## Appendix A. Step response of an open-ended RC line from a two-node ladder

### A.1 Premises and general statement

A uniform line of length $L$ has total resistance $R$ and total capacitance $C$ to ground, both independent of voltage and frequency. Its inductance and leakage are set to zero. The line is uncharged for $t<0$. At $t=0$ a source of zero internal resistance raises the near end, $x=0$, to $V_0$. The far end, $x=L$, is open. We use $\xi=x/L$, $\theta=t/(RC)$ and $u=v/V_0$, where $v$ is the local voltage.

With $i$ the current towards the far end, Ohm's law, $\partial v/\partial x=-(R/L)\,i$, and charge conservation, $\partial i/\partial x=-(C/L)\,\partial v/\partial t$, give

$$\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2},\qquad u(0,\theta)=1,\qquad \frac{\partial u}{\partial\xi}(1,\theta)=0,\qquad u(\xi,0)=0. \tag{1}$$

The deficit $w=1-u$ vanishes at the source and has zero slope at the open end. It therefore expands in the orthogonal modes $\sin k_n\xi$, with $k_n=(2n+1)\pi/2$, which decay as $e^{-k_n^2\theta}$. The initial deficit $w=1$ has the coefficients $2\int_0^1\sin k_n\xi\,d\xi=2/k_n$. Since $\sin k_n=(-1)^n$, the far end follows, for $t>0$,

$$\frac{v(L,t)}{V_0}=1-\frac{4}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\exp\!\left[-\frac{(2n+1)^2\pi^2t}{4RC}\right]. \tag{2}$$

The delays $t_{50}$ and $t_{90}$ are the first times at which the far end reaches the fractions $p=1/2$ and $p=9/10$ of $V_0$. Their scaled values are written $\theta_p$, with the index in percent.

### A.2 The smallest ladder

Cut the line into $N$ equal sections, each a series resistance $R/N$ with a capacitance $C/(2N)$ to ground at either end. Number the nodes $j=0,\dots,N$. An interior node then carries $C/N$ and the last node $C/(2N)$. The capacitor at node 0 is charged directly by the source, so $u_0=1$. Kirchhoff's current law gives

$$\frac{du_j}{d\theta}=N^2(u_{j-1}-2u_j+u_{j+1})\quad(0<j<N),\qquad \frac{du_N}{d\theta}=2N^2(u_{N-1}-u_N). \tag{3}$$

For $N=1$ the solution is $u_1=1-e^{-2\theta}$, a single exponential with initial slope 2. For $N\ge2$ the last node starts with zero slope, because its neighbour is uncharged. A sum of decaying exponentials with zero initial slope needs amplitudes of both signs. The ladder with two free nodes is thus the smallest that has the alternating signs of Eq. (2).

For $N=2$ the deficits $w_j=1-u_j$ obey

$$\frac{d}{d\theta}\begin{pmatrix}w_1\\w_2\end{pmatrix}=-\begin{pmatrix}8&-4\\-8&8\end{pmatrix}\begin{pmatrix}w_1\\w_2\end{pmatrix},\qquad w_1(0)=w_2(0)=1. \tag{4}$$

The characteristic equation $(8-\lambda)^2=32$ gives the decay rates $\lambda_0=8-4\sqrt2$ and $\lambda_1=8+4\sqrt2$, with eigenvectors $(1/\sqrt2,\,1)$ and $(-1/\sqrt2,\,1)$. The initial condition requires amplitudes with $A_0+A_1=1$ and $A_0-A_1=\sqrt2$. Hence

$$u_2(\theta)=1-\frac{\sqrt2+1}{2}\,e^{-(8-4\sqrt2)\theta}+\frac{\sqrt2-1}{2}\,e^{-(8+4\sqrt2)\theta}. \tag{5}$$

The slope, $2\sqrt2\,(e^{-\lambda_0\theta}-e^{-\lambda_1\theta})$, is zero at $\theta=0$ and positive afterwards, so each threshold is crossed once.

The slow mode has rate 2.34 and amplitude 1.21, against $\pi^2/4$ = 2.47 and $4/\pi$ = 1.27 in Eq. (2). The fast mode has rate 13.7 and amplitude −0.207, against 22.2 and −0.424.

### A.3 From the ladder to the line

The last of Eqs. (3) takes the interior form if a mirror node with $u_{N+1}=u_{N-1}$ is added. The mode $w_j=\sin j\varphi$ vanishes at the source and meets the mirror condition when $\cos N\varphi=0$. This gives $N$ modes, $\varphi_n=k_n/N$ with $n=0,\dots,N-1$, whose rates are $2N^2(1-\cos\varphi_n)$.

Multiplying each equation by its node capacitance makes the coupling matrix symmetric. The modes are therefore orthogonal under the sum $\sum'$ over $j=1,\dots,N$ in which $j=N$ has half weight. The coefficient of mode $n$ in the initial deficit is the ratio of $\sum'\sin j\varphi_n=\tfrac12\cot(\varphi_n/2)$ to $\sum'\sin^2j\varphi_n=N/2$. At the last node,

$$u_N=1-\sum_{n=0}^{N-1}A_ne^{-\lambda_n\theta},\qquad A_n=\frac{(-1)^n}{N}\cot\frac{k_n}{2N},\qquad \lambda_n=4N^2\sin^2\frac{k_n}{2N}. \tag{6}$$

For $N=2$ this is Eq. (5). As $N\to\infty$ at fixed $n$, $A_n\to2(-1)^n/k_n$ and $\lambda_n\to k_n^2$. For $0<y<\pi/2$ the inequalities $\cot y\le1/y$ and $\sin y\ge2y/\pi$ hold, so $|A_n|\le2/k_n$ and $\lambda_n\ge(2n+1)^2$ for every $N$. At $\theta>0$ the terms are thus bounded by a convergent series independent of $N$. By dominated convergence, Eq. (6) tends to Eq. (2).

The mean (Elmore) delay needs no limit. In units of $RC$ it is $m_j=\int_0^\infty w_j\,d\theta$. Integrating Eqs. (3) over time gives

$$N^2(2m_j-m_{j-1}-m_{j+1})=1,\qquad m_0=0,\qquad m_{N+1}=m_{N-1}.$$

The solution is $m_j=\xi_j-\xi_j^2/2$ with $\xi_j=j/N$. Integrating Eq. (1) gives $-d^2m/d\xi^2=1$, which is solved by the same parabola. Every ladder therefore has exactly the far-end mean delay of the line, $RC/2$.

### A.4 Threshold delays

Put $z=e^{-\pi^2\theta/4}$ and $q=\pi(1-p)/4$. By Eq. (2), the line reaches the fraction $p$ when

$$z-\frac{z^9}{3}+\frac{z^{25}}{5}-\dots=q.$$

Inverting the series gives $z=q+q^9/3+O(q^{17})$, and so

$$\theta_p=\hat\theta_p-\frac{4q^8}{3\pi^2}+O(q^{16}),\qquad \hat\theta_p=\frac{4}{\pi^2}\ln\frac{4}{\pi(1-p)}. \tag{7}$$

Here $\hat\theta_p$ is the delay given by the slowest mode alone: 0.3788 for $p=1/2$ and 1.0311 for $p=9/10$. The second mode lowers these values by 7.6 × 10⁻⁵ and 2.0 × 10⁻¹⁰. To two decimals, the delays of the line are

$t_{50}$ = 0.38 $RC$ and $t_{90}$ = 1.03 $RC$.

For a ladder, the slowest mode alone gives $\hat\theta_p^{(N)}=\lambda_0^{-1}\ln[A_0/(1-p)]$. With two nodes,

$$\hat\theta_{50}^{(2)}=\frac{\ln(1+\sqrt2)}{8-4\sqrt2},\qquad \hat\theta_{90}^{(2)}=\frac{\ln[5(1+\sqrt2)]}{8-4\sqrt2},$$

which equal 0.3761 and 1.0630. The table lists the crossing times with the faster modes included, from Eqs. (6) and (2), and their relative deviations from those of the line.

| Model | $\theta_{50}$ | Deviation (%) | $\theta_{90}$ | Deviation (%) |
|---|---|---|---|---|
| $N=1$ | 0.3466 | -8.49 | 1.1513 | 11.66 |
| $N=2$ | 0.3751 | -0.96 | 1.0630 | 3.10 |
| $N=4$ | 0.3782 | -0.14 | 1.0391 | 0.78 |
| Line | 0.3787 | 0 | 1.0311 | 0 |

The signs of the deviations follow from the expansion of Eq. (6) in $1/N$. To order $N^{-2}$, both $A_0$ and $\lambda_0$ equal their limits multiplied by $1-\pi^2/(48N^2)$. Therefore

$$\hat\theta_p^{(N)}=\hat\theta_p+\frac{\pi^2}{48N^2}\left(\hat\theta_p-\frac{4}{\pi^2}\right)+O(N^{-4}). \tag{8}$$

The reduced amplitude advances the crossing and the reduced rate retards it. The bracket is −0.0265 for $p=1/2$ and 0.626 for $p=9/10$. The leading error is thus negative for $t_{50}$, and positive and larger in magnitude for $t_{90}$, in agreement with the table.

The change of sign between the two delay errors can be seen in the far-end voltage, plotted against $\theta$ for the line and for the ladders with $N=1$ and $N=2$. Both ladders lead the line at early times and fall behind it between the two thresholds, so they reach $p=1/2$ too early and $p=9/10$ too late. The single exponential of $N=1$ misses the flat start of the line, whereas the two-node ladder starts with zero slope and stays much closer to Eq. (2).

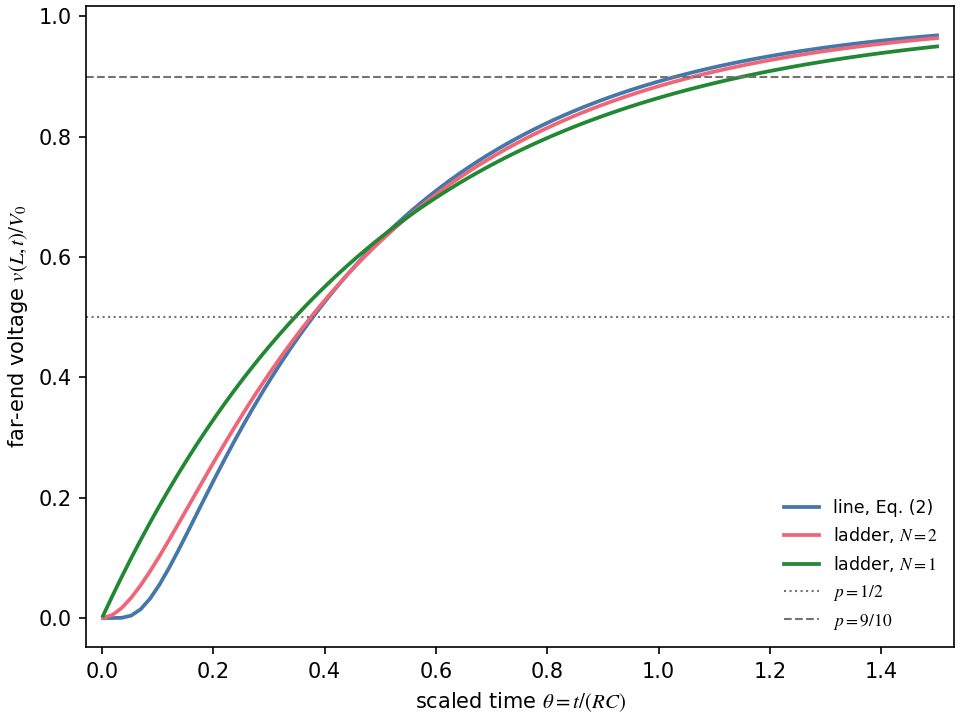

### A.5 Numbers for a model line

An aluminium line in SiO$_2$ of a 250 nm process is represented here by a model line with assumed material parameters, and the results are those of the model. Its width is $W$ = 250 nm and its length $L$ = 5 mm. We assume a thickness $T$ = 500 nm, a resistivity $\rho$ = 3 × 10⁻⁸ Ω m and a relative permittivity $\varepsilon_r$ = 4 for the dielectric. Two grounded neighbours lie at an assumed spacing $S$ = 250 nm, and grounded planes lie above and below at an assumed distance $D$ = 500 nm.

The capacitance of the model is defined as the sum of the four parallel-plate terms. With $\varepsilon_0$ the vacuum permittivity,

$$R=\frac{\rho L}{WT},\qquad C=2\varepsilon_r\varepsilon_0L\left(\frac WD+\frac TS\right),\qquad RC=2\rho\,\varepsilon_r\varepsilon_0L^2\left(\frac1{TD}+\frac1{WS}\right). \tag{9}$$

These give $R$ = 1200 Ω, $C$ = 0.885 pF and $RC$ = 1.06 ns. The distributed line has $t_{50}$ = 0.402 ns and $t_{90}$ = 1.096 ns. The two-node ladder has 0.399 ns and 1.129 ns, and both have the mean delay 0.531 ns.

Equations (1) and (3) contain no material parameter or dimension of the line. At fixed cross-section, each of these delays therefore scales as $\rho\,\varepsilon_rL^2$, while the relative deviations in the table stay the same.